Dear colleague,

A silicate film whose composition lies inside the spinodal can be too thin to separate spontaneously into layers parallel to the substrate, while it remains free to separate sideways. I derive below the thickness at which layering sets in and the width that lateral separation needs. I then put in numbers for a model of your zirconium silicate film.

## Premises and conventions

The film fills the box $0\le x\le L_x$, $0\le y\le L_y$, $0\le z\le d$, with $z$ normal to the substrate. I treat it as a mixture $(\mathrm{ZrO_2})_c(\mathrm{SiO_2})_{1-c}$, so that $c(\mathbf r,t)$ is the fraction of cation sites occupied by Zr. The mean of $c$ over the film is $c_0$. I call a composition wave *vertical* if it varies along $z$ alone, *lateral* if it is independent of $z$, and *mixed* if it varies both along and across the film. The symbol $\partial_\perp$ denotes the derivative along the outward normal of a face, and primes on $f$ denote derivatives with respect to $c$.

The results hold under six premises.

1. **Material.** The temperature $T$ and the number density $\rho$ of cation sites are uniform and constant. The film stays amorphous, undergoes no chemical reaction and stores no elastic energy.

2. **Free energy.** With a function $f$ that is smooth for $0<c<1$ and a constant $\kappa>0$, the free energy is
$$F=\int\left[f(c)+\kappa\,|\nabla c|^2\right]dV. \tag{1}$$
In this convention the gradient term carries no factor $1/2$.

3. **Transport.** Composition is conserved, $\partial c/\partial t=-\nabla\cdot\mathbf J$, and its flux is $\mathbf J=-M\nabla\mu$. The mobility $M$ is a positive constant, and $\mu=\delta F/\delta c$ is the exchange chemical potential per unit volume.

4. **No flux.** The normal component of $\mathbf J$ vanishes on all six faces. In particular, the film exchanges no matter with the interface layer below or the gate above.

5. **Neutral surfaces.** The energy of each face is independent of the composition next to it, so it adds a constant to $F$, which I drop. Each face is in local equilibrium: $F$ is stationary with respect to changes of the composition at the face.

6. **Starting state.** The film is initially close to the uniform state $c=c_0$, which lies inside the spinodal, $f''(c_0)<0$. I write $a=-f''(c_0)=|f''(c_0)|$.

## Step 1. Equation of motion and boundary conditions

Change the composition by a small $\delta c$. To first order the integrand of (1) changes by $f'\,\delta c+2\kappa\nabla c\cdot\nabla\delta c$. The divergence theorem moves the gradient off $\delta c$ and leaves an integral over the faces:

$$\delta F=\int\left(f'(c)-2\kappa\nabla^2c\right)\delta c\,dV+2\kappa\oint(\partial_\perp c)\,\delta c\,dS. \tag{2}$$

The volume term identifies the chemical potential, and premise 3 then gives the Cahn–Hilliard equation:

$$\mu=f'(c)-2\kappa\nabla^2c,\qquad \frac{\partial c}{\partial t}=M\nabla^2\mu. \tag{3}$$

Now confine $\delta c$ to a layer next to a face and let that layer shrink, keeping the surface value of $\delta c$ fixed. The volume term in (2) tends to zero while the surface term stays. Premise 5 supplies no surface energy to balance it, so stationarity requires $\partial_\perp c=0$. Premise 4 supplies a second condition, and on every face we have

$$\partial_\perp c=0,\qquad \partial_\perp\mu=0. \tag{4}$$

Integrating (3) over the film and using the second condition shows that $c_0$ is constant in time. Putting $\delta c=(\partial c/\partial t)\,dt$ in (2) and integrating by parts once more gives

$$\frac{dF}{dt}=M\int\mu\,\nabla^2\mu\,dV=-M\int|\nabla\mu|^2\,dV\le0. \tag{5}$$

The free energy therefore cannot rise during an anneal.

## Step 2. Small perturbations

Write $c=c_0+u$. Because $c_0$ is the mean composition,

$$\int u\,dV=0. \tag{6}$$

To first order in $u$ we have $f'(c)=f'(c_0)-au$. The constant $f'(c_0)$ has no gradient and drives no flux. Calling the remaining part of the chemical potential $\mu_1$, we obtain

$$\mu_1=-au-2\kappa\nabla^2u,\qquad \frac{\partial u}{\partial t}=M\nabla^2\mu_1, \tag{7}$$

with $\partial_\perp u=\partial_\perp\mu_1=0$ on the faces. I call a mode *unstable* if its amplitude grows under this linear equation.

## Step 3. The allowed modes and their rates

Along $z$, the solutions of $\phi''=-k_z^2\phi$ with zero slope at $z=0$ are multiples of $\cos k_zz$. Zero slope at $z=d$ requires $\sin k_zd=0$, so $k_z=n\pi/d$ with integer $n$. The same argument applies along $x$ and $y$, and the modes of the box are

$$\phi_{lmn}=\cos\frac{l\pi x}{L_x}\,\cos\frac{m\pi y}{L_y}\,\cos\frac{n\pi z}{d},\qquad l,m,n=0,1,2,\dots \tag{8}$$

They satisfy $\nabla^2\phi_{lmn}=-k^2\phi_{lmn}$, where

$$k^2=\pi^2\left(\frac{l^2}{L_x^2}+\frac{m^2}{L_y^2}+\frac{n^2}{d^2}\right). \tag{9}$$

By Fourier's theorem for cosine series, these functions form a complete orthogonal set in the box. Any square-integrable perturbation can thus be written $u=\sum A_{lmn}(t)\,\phi_{lmn}$, and no mode escapes the analysis. The constant mode is absent, since (6) sets $A_{000}=0$.

To find how an amplitude evolves, multiply both equations (7) by one mode $\phi$ and integrate over the film. Green's second identity transfers each Laplacian to $\phi$. It leaves no surface terms, because $\phi$, $u$ and $\mu_1$ all have zero normal derivative. Hence

$$\int\phi\,\mu_1\,dV=(2\kappa k^2-a)\int\phi\,u\,dV,\qquad \frac{d}{dt}\int\phi\,u\,dV=-Mk^2\int\phi\,\mu_1\,dV.$$

The integral of $\phi u$ is proportional to the amplitude of that mode. Inserting the first relation in the second, we find that each amplitude varies independently as $e^{\sigma t}$, with

$$\sigma(k)=Mk^2\left(a-2\kappa k^2\right)=2\kappa Mk^2\left(k_c^2-k^2\right),\qquad k_c=\sqrt{\frac{a}{2\kappa}}. \tag{10}$$

A mode grows for $0<k<k_c$, is stationary at $k=k_c$, and decays for $k>k_c$.

## Step 4. The critical thickness

A vertical mode has $l=m=0$ and $n\ge1$, so its wavenumber is $n\pi/d$. The smallest of these is $\pi/d$. It belongs to half a cosine wave, which enriches one surface in Zr and depletes the other. If this wavenumber exceeds $k_c$, all the higher ones do too. Therefore **the film has no unstable vertical mode if**

$$\boxed{\,d<d_c=\frac{\pi}{k_c}=\pi\sqrt{\frac{2\kappa}{|f''(c_0)|}}\,} \tag{11}$$

At $d=d_c$ the mode $n=1$ is stationary in the linear equation. For $d>d_c$ the unstable vertical modes are those with $1\le n<d/d_c$, so the threshold is sharp. The mobility does not appear in (11): it sets how fast a mode grows or decays without affecting which of the two happens.

By (9), a lateral variation added to a vertical one increases $k$. Every mixed mode therefore has $k>\pi/d$, and below the critical thickness the mixed modes decay as well.

## Step 5. Lateral modes

For $n=0$ the thickness drops out of (9). The smallest nonzero lateral wavenumber is $\pi/L$, where $L$ is the larger of $L_x$ and $L_y$. By (10), an unstable lateral mode exists if and only if $\pi/L<k_c$, that is,

$$L>d_c. \tag{12}$$

A film with $d<d_c<L$ is thus unstable, and each of its growing modes is uniform through the thickness. The pattern that you should expect from the linear stage consists of Zr-rich and Si-rich regions running from the bottom face to the top face.

To find its preferred scale, complete the square in (10):

$$\sigma=\frac{Ma^2}{8\kappa}-2\kappa M\left(k^2-\frac{k_c^2}{2}\right)^2.$$

The rate peaks at the wavenumber $k_p$, with wavelength $\lambda_p$ and rate $\sigma_p$ given by

$$k_p=\frac{k_c}{\sqrt2},\qquad \lambda_p=\frac{2\pi}{k_p}=2\sqrt2\,d_c,\qquad \sigma_p=\frac{Ma^2}{8\kappa}. \tag{13}$$

Along the longer side the allowed wavenumbers are spaced by $\pi/L$, so one of them lies within $\pi/(2L)$ of $k_p$. As the film is made wider, its fastest lateral rate tends to $\sigma_p$, whatever its thickness.

## Step 6. The energy balance, and layering of finite amplitude

Take a vertical profile $u(z)=\sum_{n\ge1}A_n\cos(n\pi z/d)$, and let $\Delta F$ be its free energy minus that of the uniform film. With $S=L_xL_y$,

$$\frac{\Delta F}{S}=\int_0^d\left[f(c_0+u)-f(c_0)+\kappa\left(\frac{du}{dz}\right)^2\right]dz. \tag{14}$$

Orthogonality of the cosines, and of the sines in the derivative, gives

$$\int_0^d u^2\,dz=\frac d2\sum_nA_n^2,\qquad \int_0^d\left(\frac{du}{dz}\right)^2dz=\frac d2\sum_n\left(\frac{n\pi}{d}\right)^2A_n^2. \tag{15}$$

Expand $f$ to second order in (14). The linear term integrates to zero by (6), and what remains is

$$\frac{\Delta F}{S}=\frac d4\sum_nA_n^2\left[2\kappa\left(\frac{n\pi}{d}\right)^2-a\right]. \tag{16}$$

The term $-a$ is the gain from unmixing, and the other term is the cost of the gradient. The cost grows as $1/d^2$ when the film is thinned, while the gain is unchanged. They balance for $n=1$ at $d=d_c$, which reproduces (11).

The argument extends to any amplitude if $f''(c)\ge-a_*$ for all $0<c<1$, with a constant $a_*\ge a$. Taylor's theorem with remainder then gives $f(c_0+u)-f(c_0)\ge f'(c_0)u-a_*u^2/2$. Since $n\ge1$, the second integral in (15) is at least $(\pi/d)^2$ times the first. Inserting both inequalities in (14) yields

$$\frac{\Delta F}{S}\ge\left(\frac{\kappa\pi^2}{d^2}-\frac{a_*}{2}\right)\int_0^du^2\,dz. \tag{17}$$

The bracket is positive for $d<d_*=\pi\sqrt{2\kappa/a_*}$, a thickness that does not exceed $d_c$. In such a film every nonuniform vertical profile, weak or strong, has a higher free energy than the uniform state. By (5), it cannot be reached from a starting state of smaller excess free energy.

## Step 7. A regular solution

To connect the threshold with your annealing temperature, I assume the regular-solution form

$$f(c)=\rho\left\{\Omega\,c(1-c)+k_BT\left[c\ln c+(1-c)\ln(1-c)\right]\right\}, \tag{18}$$

where $k_B$ is Boltzmann's constant and $\Omega>0$ is the interaction energy per cation site. I take $\Omega$, $\rho$ and $\kappa$ to be independent of temperature. Differentiating twice gives $f''=\rho\{k_BT/[c(1-c)]-2\Omega\}$, so that

$$a=2\rho\Omega\left(1-\frac{T}{T_s}\right),\qquad T_s=\frac{2\Omega\,c_0(1-c_0)}{k_B}. \tag{19}$$

Premise 6 holds below the bulk spinodal temperature $T_s$. The product $c(1-c)$ is largest at $c=1/2$, so $f''$ is most negative there, and we may take $a_*=\rho(2\Omega-4k_BT)$.

A vertical mode grows when $a>2\kappa\pi^2/d^2$. With (19) this condition becomes

$$T<T_v=T_s\left(1-\frac{\pi^2\kappa}{\rho\,\Omega\,d^2}\right). \tag{20}$$

Confinement thus lowers the onset temperature of layering by an amount proportional to $1/d^2$. Between $T_v$ and $T_s$ the vertical modes decay, while a film wide enough to satisfy (12) separates laterally.

## Numerical illustration

Take a zirconium silicate film of thickness 4 nm and mean composition 0.4, patterned into a square of side 100 nm and held at 1200 K. I assume a site density $\rho$ of 25 per nm³, an interaction energy $\Omega$ of 0.25 eV, a gradient coefficient $\kappa$ of 2 eV/nm and a mobility $M$ of 0.1 nm⁵/(eV s). These four values are assumed parameters, so the results that follow belong to the model and are not properties of the real silicate.

Equation (19) gives a bulk spinodal temperature of 1393 K and a curvature $a$ of 1.73 eV/nm³. The cutoff wavenumber $k_c$ is 0.657 nm⁻¹, and (11) gives a critical thickness of **4.78 nm**. The film is thinner than this, so it has no unstable vertical mode. To make one grow you would have to cool below $T_v$, which is 1118 K. At the original temperature, $\kappa$ would have to be less than 1.40 eV/nm.

The bound $d_*$ from (17) is 4.28 nm, which also exceeds the thickness. No vertical profile of any amplitude lowers the free energy of this film.

The side of the square exceeds $d_c$, so lateral modes do grow. By (13) the preferred wavelength is 13.5 nm and the shortest growth time $1/\sigma_p$ is 53.6 s. Along $x$, the allowed mode nearest to the peak has $l=15$. Equations (9) and (10) give these rates:

| Mode $(l,m,n)$ | Kind | $k$ (nm⁻¹) | $\sigma$ (s⁻¹) |
|---|---|---|---|
| $(0,0,1)$ | vertical | 0.785 | −0.0456 |
| $(0,0,2)$ | vertical | 1.57 | −2.01 |
| $(15,0,1)$ | mixed | 0.916 | −0.137 |
| $(15,0,0)$ | lateral | 0.471 | 0.0187 |

If you anneal this model film for 60 s, the linear equation (7) multiplies the amplitude of the lowest layering mode by 0.065 and that of the lateral mode by 3.1. The film becomes more uniform through its thickness while it separates in its plane.

How much thicker would the film have to be for layering to compete with lateral separation? The plot shows the rates (10) of these two modes against $d$, with $T$ = 1200 K, $c_0$ = 0.4, $L$ = 100 nm and the four assumed parameters held fixed. The lateral rate stays at 0.0187 s⁻¹ whatever the thickness, while the vertical rate is negative for your 4 nm film, changes sign at $d_c$ = 4.78 nm and catches up with the lateral rate only near $\sqrt2\,d_c$ = 6.76 nm, where $\pi/d=k_p$.

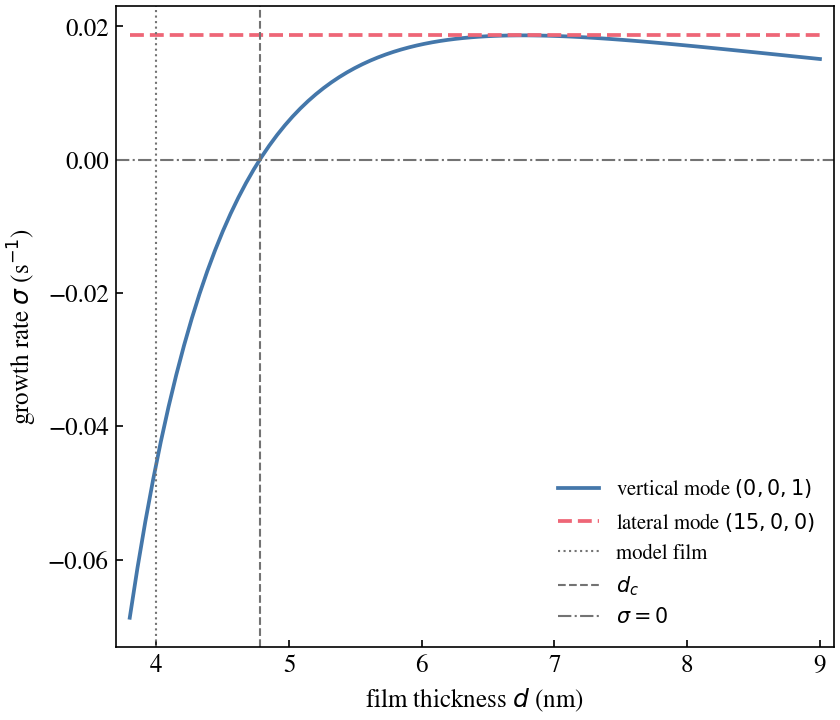

